## Appendix A. The operator $\boldsymbol\sigma\cdot\hat{\mathbf r}$ and the response of the small component in hydrogen-like lead

The lower, or small, component of a Dirac $1s$ state has orbital angular momentum $l=1$, and its angular form follows from the action of $\boldsymbol\sigma\cdot\hat{\mathbf r}$ on a spinor harmonic. We derive this action and use it to answer a question of response: with what sign, and by how much, do the weight, spin and current associated with the small component of hydrogen-like Pb change when the nuclear charge or one quantum number is altered, and what does this component do to the splitting in a magnetic field?

### A.1 Conventions

Angular momenta are in units of $\hbar$, and $\mathbf J=\mathbf L+\boldsymbol\sigma/2$. The nonzero integer $\kappa$ fixes $j=|\kappa|-1/2$, with $l=\kappa$ for $\kappa>0$ and $l=-\kappa-1$ for $\kappa<0$. With Condon–Shortley phases, and the orbital angular momentum first in the Clebsch–Gordan coefficient, the spinor harmonics are

$$
\Omega_{\kappa m}=\begin{pmatrix}-\operatorname{sgn}\kappa\,\sqrt{\dfrac{\kappa+1/2-m}{2\kappa+1}}\;Y_{l,m-1/2}\\[2ex] \sqrt{\dfrac{\kappa+1/2+m}{2\kappa+1}}\;Y_{l,m+1/2}\end{pmatrix}. \tag{A1}
$$

They form an orthonormal basis of two-component functions on the sphere and have parity $(-1)^l$. The operator $K=\boldsymbol\sigma\cdot\mathbf L+1=\mathbf J^2-\mathbf L^2+1/4$ has the eigenvalue $-\kappa$ on $\Omega_{\kappa m}$. The constant spinors with $\sigma_z=2m=\pm1$ are written $\chi_m$.

### A.2 The identity

The operator $S=\boldsymbol\sigma\cdot\hat{\mathbf r}$ has four properties.

1. It is Hermitian, and the Pauli rule $(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$ gives $S^2=1$.
2. It commutes with $\mathbf J$, because the orbital and spin commutators cancel: $[J_a,S]=i\epsilon_{abc}(\sigma_b\hat r_c+\sigma_c\hat r_b)=0$.
3. It is odd under parity, which reverses $\hat{\mathbf r}$ and leaves $\boldsymbol\sigma$ unchanged.
4. It anticommutes with $K$. The Pauli rule, with $\hat{\mathbf r}\cdot\mathbf L=\mathbf L\cdot\hat{\mathbf r}=0$ and $\hat{\mathbf r}\times\mathbf L+\mathbf L\times\hat{\mathbf r}=2i\hat{\mathbf r}$, gives $\{S,\boldsymbol\sigma\cdot\mathbf L\}=-2S$, so that $\{S,K\}=0$.

Thus $S\Omega_{\kappa m}$ is normalised, has the same $j$ and $m$ as $\Omega_{\kappa m}$, and has the opposite parity and the opposite eigenvalue of $K$. It equals $\eta\,\Omega_{-\kappa,m}$ with $|\eta|=1$, and $\eta$ is independent of $m$ because $S$ commutes with $J_\pm$.

To find $\eta$, take $m=1/2$ and $\hat{\mathbf r}=\hat{\mathbf z}$. There $Y_{l0}=\sqrt{(2l+1)/4\pi}$, the lower entry of (A1) vanishes, and $|2\kappa+1|=2l+1$ gives

$$
\Omega_{\kappa,1/2}(\hat{\mathbf z})=-\operatorname{sgn}\kappa\,\sqrt{\frac{|\kappa|}{4\pi}}\;\chi_{1/2}.
$$

At this point $S=\sigma_z$ leaves the spinor unchanged, whereas $\kappa\to-\kappa$ reverses its sign. Hence $\eta=-1$:

$$
\boxed{\;\boldsymbol\sigma\cdot\hat{\mathbf r}\;\Omega_{\kappa m}=-\Omega_{-\kappa,m}\;} \tag{A2}
$$

Since $S$ is a unitary matrix at each point of the sphere, the densities coincide in every direction:

$$
\Omega_{-\kappa,m}^\dagger\Omega_{-\kappa,m}=\Omega_{\kappa m}^\dagger\Omega_{\kappa m}. \tag{A3}
$$

For the spin densities $\mathbf s_{\kappa m}=\Omega_{\kappa m}^\dagger\boldsymbol\sigma\,\Omega_{\kappa m}$, the relation $S\boldsymbol\sigma S=2\hat{\mathbf r}S-\boldsymbol\sigma$ gives

$$
\mathbf s_{-\kappa,m}=2\hat{\mathbf r}\,(\hat{\mathbf r}\cdot\mathbf s_{\kappa m})-\mathbf s_{\kappa m}, \tag{A4}
$$

which is a rotation by $\pi$ about the radial direction.

### A.3 The reference state

We take one electron of charge $-e$ and mass $m_e$, bound to a fixed point nucleus without a magnetic moment. The Hamiltonian is

$$
H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta m_ec^2-\frac{\zeta\hbar c}{r},\qquad \zeta=Z\alpha,\qquad 0<\zeta<1,
$$

where the scalar $\alpha$ is the fine-structure constant. In the Dirac representation $\boldsymbol\alpha$ has $\boldsymbol\sigma$ in both off-diagonal blocks, $\beta=\operatorname{diag}(1,-1)$ and $\boldsymbol\Sigma=\operatorname{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$. All numbers below belong to this Hamiltonian. A bound state of energy $E=\varepsilon m_ec^2$ is written

$$
\psi=\frac1r\begin{pmatrix}P\,\Omega_{\kappa m}\\ iQ\,\Omega_{-\kappa,m}\end{pmatrix},\qquad \int_0^\infty(P^2+Q^2)\,dr=1,
$$

with real $P$ and $Q$ that vanish at the origin. The Pauli rule gives $\boldsymbol\sigma\cdot\mathbf p=-i\hbar S\,[\partial_r+(1-K)/r]$, so (A2) removes the angles from the Dirac equation. With $x=m_ecr/\hbar$ and primes for $d/dx$,

$$
P'+\frac{\kappa}{x}P=\Big(\varepsilon+1+\frac{\zeta}{x}\Big)Q,\qquad
Q'-\frac{\kappa}{x}Q=-\Big(\varepsilon-1+\frac{\zeta}{x}\Big)P. \tag{A5}
$$

By (A3) the probability density is $\rho=(P^2+Q^2)\,\Omega_{\kappa m}^\dagger\Omega_{\kappa m}/r^2$. The local share of the small component, $f=Q^2/(P^2+Q^2)$, is therefore independent of direction. Its total weight is $w=\int_0^\infty Q^2\,dr$.

For $\kappa=-n$, with $n$ a positive integer, insert the nodeless form $P\propto x^{\gamma_n}e^{-\lambda x}$, $Q=-q_nP$. Matching powers of $x$ in (A5) requires

$$
n-\gamma_n=q_n\zeta,\quad q_n(n+\gamma_n)=\zeta,\quad \lambda=q_n(1+\varepsilon),\quad q_n\lambda=1-\varepsilon .
$$

The solution is $\gamma_n=\sqrt{n^2-\zeta^2}$, $q_n=\zeta/(n+\gamma_n)$, $\varepsilon=\gamma_n/n$ and $\lambda=\zeta/n$. The local share is constant in these states:

$$
f=w=\frac{q_n^2}{1+q_n^2}=\frac12\left(1-\sqrt{1-\frac{\zeta^2}{n^2}}\right). \tag{A6}
$$

The $1s$ state has $n=1$, and we write $\gamma=\gamma_1$ and $q=q_1$. Because $\Omega_{-1,m}=\chi_m/\sqrt{4\pi}$, the identity (A2) gives

$$
\psi_{1s}=\frac{P}{\sqrt{4\pi}\,r}\begin{pmatrix}\chi_m\\ iq\,S\chi_m\end{pmatrix}. \tag{A7}
$$

Its small component is a $p_{1/2}$ wave with a spherical density. By (A4) the spin density of this wave has the $z$ component $2m\cos2\theta/4\pi$, and the average of $\cos2\theta$ over the sphere is $-1/3$. Per unit weight the small component thus has $\langle\sigma_z\rangle=-2m/3$ and, since $J_z=m$, $\langle L_z\rangle=4m/3$. For the whole state,

$$
\langle\Sigma_z\rangle=2m\Big(1-\frac{4w}{3}\Big),\qquad \langle L_z\rangle=\frac{4mw}{3}. \tag{A8}
$$

The reference state is that of lead, $Z=$ 82, with $m=1/2$ and no field. It has $\zeta=$ 0.5984, $\gamma=$ 0.8012, $q=$ 0.3322 and $w=$ 0.09939. Each change below starts from this state.

### A.4 Changing the nuclear charge

**Reasoning.** The charge does not appear in (A2), so the density stays spherical and the response lies in the radial functions. For $n=1$, (A6) can be written $w=\zeta^2/[2(1+\gamma)]$. The numerator grows as $Z^2$ and the denominator falls with $Z$. Adding one proton therefore raises $w$ by more than the fraction $2/Z$, and halving $Z$ lowers it by more than a factor of 4. Any added weight goes into a component whose mean spin is reversed, so the spin polarisation falls as $Z$ rises.

**Calculation.** Differentiating $w=(1-\gamma)/2$ gives

$$
\frac{dw}{dZ}=\frac{\alpha\zeta}{2\gamma},\qquad \frac{d\ln w}{d\ln Z}=1+\frac1\gamma .
$$

For lead the slope is 0.00273 per unit of charge, and the logarithmic derivative is 2.25. Finite changes follow from (A6) and (A8):

| Nucleus | $Z$ | $w$ | Change of $w$ (%) | $\langle\Sigma_z\rangle$ |
|---|---|---|---|---|
| Nb | 41 | 0.0229 | −77.0 | 0.9695 |
| Tl | 81 | 0.0967 | −2.72 | 0.8711 |
| Pb | 82 | 0.0994 | 0 | 0.8675 |
| Bi | 83 | 0.1021 | +2.77 | 0.8638 |

The step to bismuth exceeds the predicted lower bound of 2.44 %. Halving the charge divides $w$ by 4.34.

### A.5 Reversing the projection $m$

**Reasoning.** The density of (A7) does not contain $m$, so $\rho$ and $w$ are unchanged, while both averages in (A8) change sign. The probability current couples the upper component to the lower one. The relative factor $i$ in (A7) makes it an expectation value of the commutator $[\boldsymbol\sigma,S]$, which is linear in the spin. The current therefore reverses at constant magnitude. It is of first order in $q$, whereas $w$ is of second order.

**Calculation.** Define the flow velocity by $\rho\mathbf v=c\,\psi^\dagger\boldsymbol\alpha\psi$. With $[\boldsymbol\sigma,S]=2i\,\hat{\mathbf r}\times\boldsymbol\sigma$ and $2q/(1+q^2)=\zeta$,

$$
\mathbf v=\frac{icq}{1+q^2}\,\chi_m^\dagger[\boldsymbol\sigma,S]\chi_m
=2m\,\zeta c\,\sin\theta\;\hat{\boldsymbol\varphi}. \tag{A9}
$$

The flow is azimuthal and has the same speed at all radii. When $m$ goes from $1/2$ to $-1/2$ in lead, $v_\varphi/c$ in the equatorial plane goes from +0.598 to −0.598. At the same time $\langle\Sigma_z\rangle$ goes from +0.867 to −0.867, and $\langle L_z\rangle$ from +0.0663 to −0.0663. Of the unit of $J_z$ removed, the fraction $4w/3=$ 0.133 is orbital angular momentum of the small component.

### A.6 Switching on a magnetic field

Add a uniform field $B\hat{\mathbf z}$ and work to first order in $B$. The perturbation commutes with $J_z$, and we define $g$ by the level shift $\Delta E=g\,m\,\mu_BB$, with $\mu_B=e\hbar/2m_e$.

**Reasoning.** For a stationary state in an electrostatic potential, the Gordon decomposition of the current gives the magnetic moment $-\mu_B\langle\beta(\mathbf L+\boldsymbol\Sigma)\rangle$. Per unit weight, $L_z+\sigma_z$ averages to $2m$ in the large component and to $4m/3-2m/3=2m/3$ in the small one. The latter enters with a minus sign through $\beta$. The small component thus lowers $g$ both by taking weight from the large one and by contributing with the opposite sign:

$$
g=2(1-w)-\frac23w=2-\frac83w. \tag{A10}
$$

**Calculation.** With $\mathbf A=\tfrac12Br\sin\theta\,\hat{\boldsymbol\varphi}$, the perturbation $ec\,\boldsymbol\alpha\cdot\mathbf A$ gives $\Delta E=e\int\rho\,\mathbf v\cdot\mathbf A\,d^3r$. The radial density $x^{2\gamma}e^{-2\zeta x}$ has the mean $\langle x\rangle=(2\gamma+1)/2\zeta$, and the spherical average of $\sin^2\theta$ is $2/3$. Inserting (A9),

$$
\Delta E=\frac43\,m\,\zeta\langle x\rangle\,\mu_BB=\frac23(1+2\gamma)\,m\,\mu_BB,
$$

which agrees with (A10) because $\gamma=1-2w$. For lead $g=$ 1.735. At $B=$ 1 T the level $m=1/2$ rises and the level $m=-1/2$ falls, giving a splitting of 0.1004 meV. This is 13.3 % below the 0.1158 meV obtained with $g=2$. Replacing lead by bismuth changes $g$ by −0.00734.

### A.7 Changing $\kappa$ from $-1$ to $-2$

**Reasoning.** The nodeless state is now $2p_{3/2}$, with a $d_{3/2}$ small component. By (A3) this $d$ wave has the angular density of the $p$ wave above it, so the two components acquire the same anisotropy. In (A6) the charge and $n$ enter through $\zeta/n$. Doubling $n$ thus acts on $w$ like halving $Z$, and $w$ falls by more than a factor of 4.

**Calculation.** At $m=1/2$, (A1) gives for the large and the small component, respectively,

$$
\tfrac23|Y_{10}|^2+\tfrac13|Y_{11}|^2=\frac{4\cos^2\theta+\sin^2\theta}{8\pi},
$$

$$
\tfrac25|Y_{20}|^2+\tfrac35|Y_{21}|^2=\frac{(3\cos^2\theta-1)^2+9\sin^2\theta\cos^2\theta}{8\pi}.
$$

Both reduce to $(1+3\cos^2\theta)/8\pi$. At fixed radius, the ratio of polar to equatorial density rises from 1 to 4 in each component. The weight in lead falls from 0.0994 to 0.0229, the value in the niobium row of the table.

### A.8 Changing $\kappa$ from $-1$ to $+1$

**Reasoning.** The lowest state with $\kappa=+1$ is $2p_{1/2}$. The two spinor harmonics trade places, so the density stays spherical by (A3) and the lower component becomes the $s$ wave. As $x\to0$, the constants $\varepsilon\pm1$ drop out of the leading order of (A5), and the remaining equations are invariant under $(P,Q,\kappa)\to(Q,-P,-\kappa)$. At the nucleus the two components therefore exchange their shares, and $f$ rises.

The total weight moves the other way. At fixed $\zeta$, dimensional analysis gives $E\propto m_e$. The Hellmann–Feynman theorem, with $\partial H/\partial m_e=\beta c^2$, then gives $\langle\beta\rangle=\varepsilon$. Since $\langle\beta\rangle=1-2w$, every bound state obeys

$$
w=\frac{1-\varepsilon}{2}. \tag{A11}
$$

The weight is proportional to the binding energy, so the Bohr formula for principal quantum number 2 predicts a fall to about a quarter.

**Calculation.** With $P$ and $Q$ both proportional to $x^\gamma$ near the origin, (A5) gives $Q/P\to(\gamma+\kappa)/\zeta$. This limit is $-q$ for $\kappa=-1$ and $1/q$ for $\kappa=+1$. In lead the ratio goes from −0.332 to +3.01, and the share at the nucleus rises from $(1-\gamma)/2=$ 0.0994 to $(1+\gamma)/2=$ 0.901.

The Sommerfeld fine-structure formula gives for $2p_{1/2}$

$$
\varepsilon=\left[1+\frac{\zeta^2}{(1+\gamma)^2}\right]^{-1/2}=\sqrt{\frac{1+\gamma}{2}},
$$

which is 0.9490 for lead. By (A11), $w=$ 0.0255. Passing from $1s$ to $2p_{1/2}$ thus multiplies the share of the lower component at the nucleus by 9.06 and its total weight by 0.257, at unchanged angular density.

The nuclear charge $Z$ is varied in the figure, which shows the total weight $w$ from (A6) and (A11) for the three states, with a point nucleus and no field. The $1s$ weight follows $\zeta^2/4$ at small charge and then rises faster, while the two $2p$ weights start together at a quarter of it and separate as $Z$ grows. At the line marking lead, $w$ is 0.0994 for $1s$, 0.0255 for $2p_{1/2}$ and 0.0229 for $2p_{3/2}$.

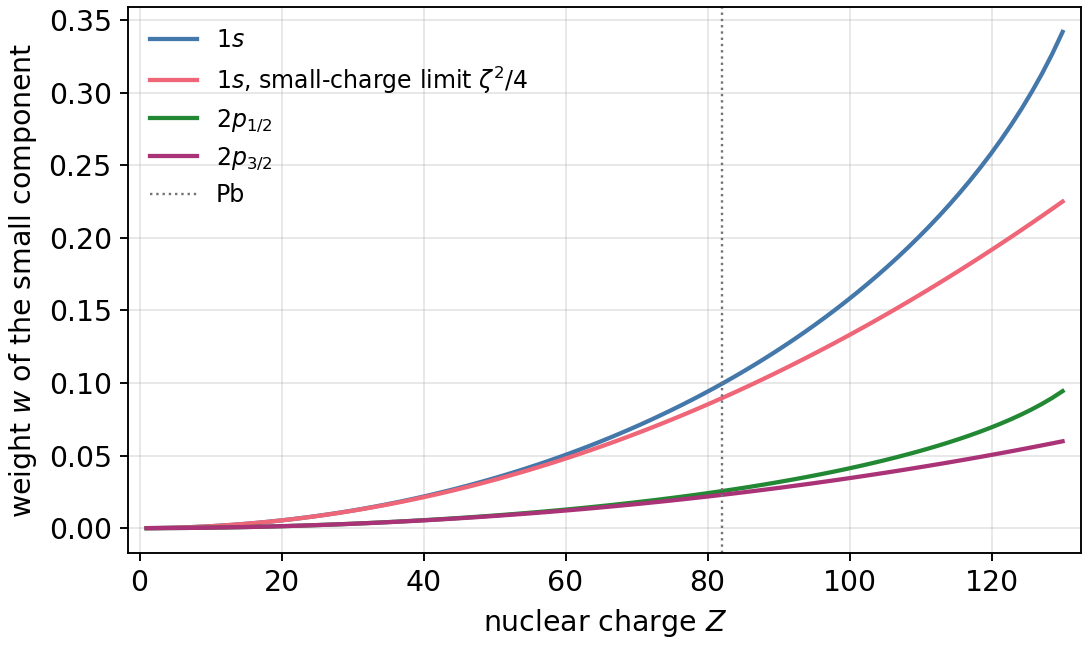

